# Local activation energy of the hole density in a compensated GaN:Mg model

## Problem

A uniformly doped p-type layer is modelled on GaN:Mg. It contains $N_A$ = 5 × 10¹⁸ $\mathrm{cm^{-3}}$ acceptors and a smaller concentration $N_D$ of compensating donors, with compensation ratio $K=N_D/N_A$ = 0.05. The temperature range is 200 K to 500 K.

The following model parameters are assumed:

- acceptor level $E_A$ = 0.17 eV above the valence band edge
- acceptor degeneracy factor $g$ = 4
- density-of-states mass of the holes $m_h$ = 1.5 $m_e$, where $m_e$ is the free electron mass

The premises are:

1. The acceptors have one discrete level, and $E_A$, $g$ and $m_h$ do not depend on temperature.
2. Every donor is positively charged, and conduction-band electrons are left out of the charge balance.
3. The valence band is parabolic and the holes obey Boltzmann statistics.

The local activation energy of the hole density $p$ is defined as

$$E_{\rm loc}=-\frac{d\ln p}{d\beta},\qquad \beta=\frac{1}{kT}.$$

It is the slope, with reversed sign, of an Arrhenius plot of $\ln p$ against $1/kT$.

**(a)** Derive $E_{\rm loc}$ as a function of $p$ and $T$.

**(b)** Calculate $p$ and $E_{\rm loc}$ at 200, 300, 400 and 500 K.

**(c)** Find the temperature at which $E_{\rm loc}$ is half of $E_A+\tfrac32kT$.

**(d)** Write $E_{\rm loc}=s\,(E_A+\tfrac32kT)$. Over how many decades of $p$ does $s$ stay within $\delta$ = 0.05 of one half? Which compensation ratio would give one full decade?

**(e)** A straight line is drawn through the Arrhenius points at 400 K and 500 K. Which acceptor energy follows from its slope, with and without the factor $s$?

## Solution

### (a) From charge balance to the slope

Measure energies from the valence band edge. Boltzmann statistics give

$$p=N_V e^{-E_F/kT},\qquad N_V=2\left(\frac{m_h kT}{2\pi\hbar^2}\right)^{3/2}.$$

The ratio of neutral to ionized acceptors is

$$\frac{N_A^0}{N_A^-}=g\,e^{(E_A-E_F)/kT}=\frac{g\,p}{N_V}\,e^{E_A/kT}.$$

Charge neutrality requires $N_A^-=p+N_D$. The remaining acceptors are neutral, so $N_A^0=N_A-N_D-p$. Inserting both concentrations gives

$$\frac{p\,(p+N_D)}{N_A-N_D-p}=\phi(T),\qquad \phi(T)=\frac{N_V}{g}\,e^{-E_A/kT}.$$

Both sides have the unit of a concentration. Now take the logarithm and differentiate with respect to $\beta$. The left side gives

$$\frac{d\ln p}{d\beta}\left[1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}\right].$$

On the right side, $N_V\propto\beta^{-3/2}$, hence

$$-\frac{d\ln\phi}{d\beta}=E_A+\frac{3}{2\beta}=E_A+\tfrac32kT.$$

The local activation energy is therefore

$$\boxed{E_{\rm loc}=s\left(E_A+\tfrac32kT\right),\qquad \frac1s=1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}}$$

This result follows from the stated premises without a further approximation.

The two fractions in $1/s$ both increase with $p$. They vanish for $p\to0$, and the second one diverges for $p\to N_A-N_D$. Thus $s$ falls monotonically from 1 to 0 across the allowed interval of $p$. Since $s$ and $E_A+\tfrac32kT$ are positive, $p$ rises with temperature, and $s$ falls with temperature.

### (b) Numerical values

The donor concentration is $N_D=KN_A$ = 2.50 × 10¹⁷ $\mathrm{cm^{-3}}$. The charge balance is a quadratic equation,

$$p^2+(N_D+\phi)\,p-\phi\,(N_A-N_D)=0.$$

The product of its roots is negative, so one root is positive. In a form without subtraction of nearly equal numbers it reads

$$p=\frac{2\phi\,(N_A-N_D)}{N_D+\phi+\sqrt{(N_D+\phi)^2+4\phi\,(N_A-N_D)}}.$$

At 300 K the steps are:

- thermal energy: $kT$ = 25.9 meV
- effective density of states: $N_V$ = 4.61 × 10¹⁹ $\mathrm{cm^{-3}}$
- right side of the charge balance: $\phi$ = 1.61 × 10¹⁶ $\mathrm{cm^{-3}}$
- hole density: $p$ = 1.74 × 10¹⁷ $\mathrm{cm^{-3}}$
- first fraction: $p/(p+N_D)$ = 0.410
- second fraction: $p/(N_A-N_D-p)$ = 0.0379
- slope factor: $s$ = 0.691
- energy in the bracket: $E_A+\tfrac32kT$ = 209 meV
- local activation energy: $E_{\rm loc}$ = 144 meV

The same steps at all four temperatures give:

| $T$ (K) | $\phi$ ($\mathrm{cm^{-3}}$) | $p$ ($\mathrm{cm^{-3}}$) | $s$ | $E_{\rm loc}$ (meV) |
|---|---|---|---|---|
| 200 | 3.26 × 10¹⁴ | 6.05 × 10¹⁵ | 0.976 | 191 |
| 300 | 1.61 × 10¹⁶ | 1.74 × 10¹⁷ | 0.691 | 144 |
| 400 | 1.28 × 10¹⁷ | 6.13 × 10¹⁷ | 0.538 | 119 |
| 500 | 4.80 × 10¹⁷ | 1.19 × 10¹⁸ | 0.463 | 109 |

At 200 K the local activation energy exceeds $E_A$, because the term $\tfrac32kT$ outweighs the small reduction of $s$. At 500 K it lies below $E_A$, although the acceptor level has not moved.

The Boltzmann premise can be tested at 500 K. There $\eta=-E_F/kT=\ln(p/N_V)$ = −4.42. At this $\eta$ the normalized Fermi–Dirac integral of order one half is smaller than $e^\eta$ by 0.42 %.

### (c) The half-slope temperature

First combine the two fractions in $1/s$. With $x=p/N_A$,

$$\frac1s-1=\frac{x}{x+K}+\frac{x}{1-K-x}=\frac{x}{(x+K)(1-K-x)}.$$

For $s=\tfrac12$ the right side equals 1, which gives $x^2+2Kx-K(1-K)=0$. The positive root is

$$x=\sqrt K-K,\qquad p_{1/2}=\sqrt{N_AN_D}-N_D.$$

Insert this root into the charge balance:

$$\frac{\phi}{N_A}=\frac{x(x+K)}{1-K-x}=\frac{\sqrt K\,(1-\sqrt K)\,\sqrt K}{1-\sqrt K}=K.$$

The condition for the half slope is thus

$$\phi(T_{1/2})=N_D.$$

Since $\phi$ increases with temperature, this equation has at most one solution. Solving it numerically gives $T_{1/2}$ = 446 K. The hole density there is $p_{1/2}$ = 8.68 × 10¹⁷ $\mathrm{cm^{-3}}$, and the local activation energy is 114 meV.

### (d) Width of the half-slope window

For $N_D\ll p\ll N_A$ the first fraction in $1/s$ tends to 1 and the second to 0, so $s$ tends to $\tfrac12$. The interval from $N_D$ to $N_A$ spans $\log_{10}(1/K)$ = 1.30 decades. However, $s$ deviates from one half near both ends, so a window with a stated tolerance has to be calculated separately.

Let $q=1/s-1$. The combined fraction from part (c) gives

$$q\,x^2+\left[1-q(1-2K)\right]x-qK(1-K)=0,$$

whose positive root is

$$x(q)=\frac{-b+\sqrt{b^2+4q^2K(1-K)}}{2q},\qquad b=1-q(1-2K).$$

The limits $s=\tfrac12+\delta$ and $s=\tfrac12-\delta$ correspond to

$$q_-=\frac{\frac12-\delta}{\frac12+\delta},\qquad q_+=\frac1{q_-}.$$

For the present layer:

- lower end, $s$ = 0.55: $p$ = 5.50 × 10¹⁷ $\mathrm{cm^{-3}}$
- upper end, $s$ = 0.45: $p$ = 1.31 × 10¹⁸ $\mathrm{cm^{-3}}$
- width: $W=\log_{10}[x(q_+)/x(q_-)]$ = 0.378 decades

The window is narrower than the interval from $N_D$ to $N_A$. On the temperature axis it begins at 388 K. At 500 K the table value of $s$ still lies inside it, so the upper end falls above the given temperature range.

The limit of weak compensation shows how the width depends on $K$ and $\delta$. For $K\to0$ at fixed $\delta$, the lower end obeys $x=q_-(x+K)$ to leading order, hence $x(q_-)\to q_-K/(1-q_-)$. The upper end stays finite and obeys $1=q_+(1-x)$, hence $x(q_+)\to1-q_-$. Their ratio gives

$$W\to\log_{10}\frac1K-\log_{10}\frac{1-4\delta^2}{16\delta^2}\qquad(K\to0,\ 0<\delta<\tfrac12).$$

For the chosen $\delta$ the subtracted term is 1.39 decades. This exceeds $\log_{10}(1/K)$ of the present layer, so the limiting form would give a negative width here. The full quadratic equation is needed.

The plot below shows $s$ against $p$ at fixed $N_A$ = 5 × 10¹⁸ $\mathrm{cm^{-3}}$ for $K$ = 0.05, 0.005 and 5 × 10⁻⁴, with horizontal lines at $s=\tfrac12\pm\delta$ for $\delta$ = 0.05. At the largest $K$ the curve crosses the window without levelling off, whereas weaker compensation produces a plateau near one half. The window widens mainly because its lower end moves to smaller $p$.

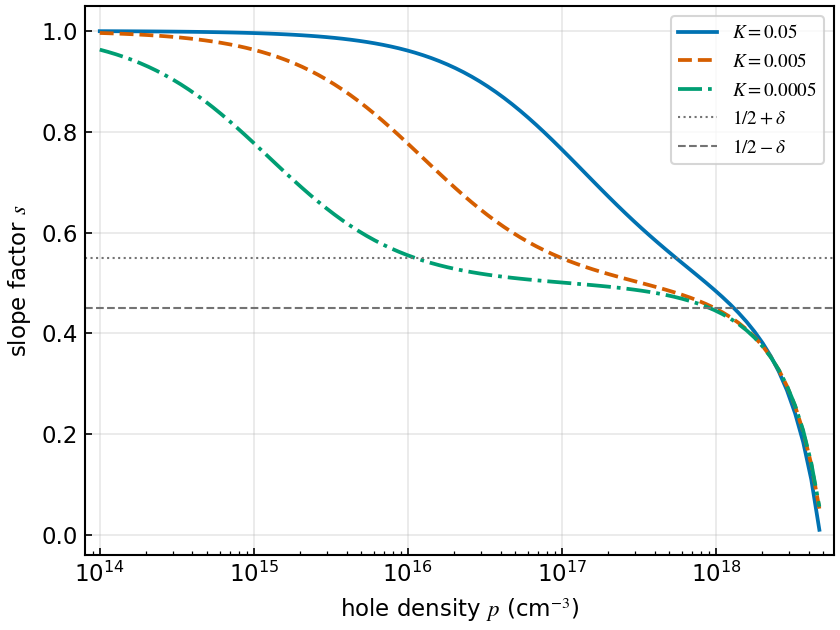

Setting $W=1$ in the full expression and solving numerically gives $K$ = 0.00499. At the same acceptor concentration this corresponds to $N_D$ = 2.49 × 10¹⁶ $\mathrm{cm^{-3}}$.

### (e) Acceptor energy from a straight line

The straight line through the points at $T_3$ = 400 K and $T_4$ = 500 K has the activation energy

$$E_{\rm line}=\frac{k\ln(p_4/p_3)}{1/T_3-1/T_4}.$$

By the definition of $E_{\rm loc}$, this is the mean of $E_{\rm loc}$ over the interval of $\beta$. The table gives $E_{\rm line}$ = 114 meV.

Assign this slope to the midpoint in reciprocal temperature,

$$T_m=\frac{2}{1/T_3+1/T_4},$$

which is 444 K. The model hole density at $T_m$ is 8.60 × 10¹⁷ $\mathrm{cm^{-3}}$, and the slope factor is $s_m$ = 0.501.

Solving the boxed formula for the acceptor energy gives

$$E_A\approx\frac{E_{\rm line}}{s_m}-\tfrac32kT_m.$$

The approximation lies in replacing the mean slope by the local slope at the midpoint. The two evaluations are:

- with the calculated $s_m$: $E_A$ = 170 meV
- with $s$ set to 1: $E_A$ = 56.5 meV

The first value agrees with the assumed level to better than one per cent. The second is less than half of it.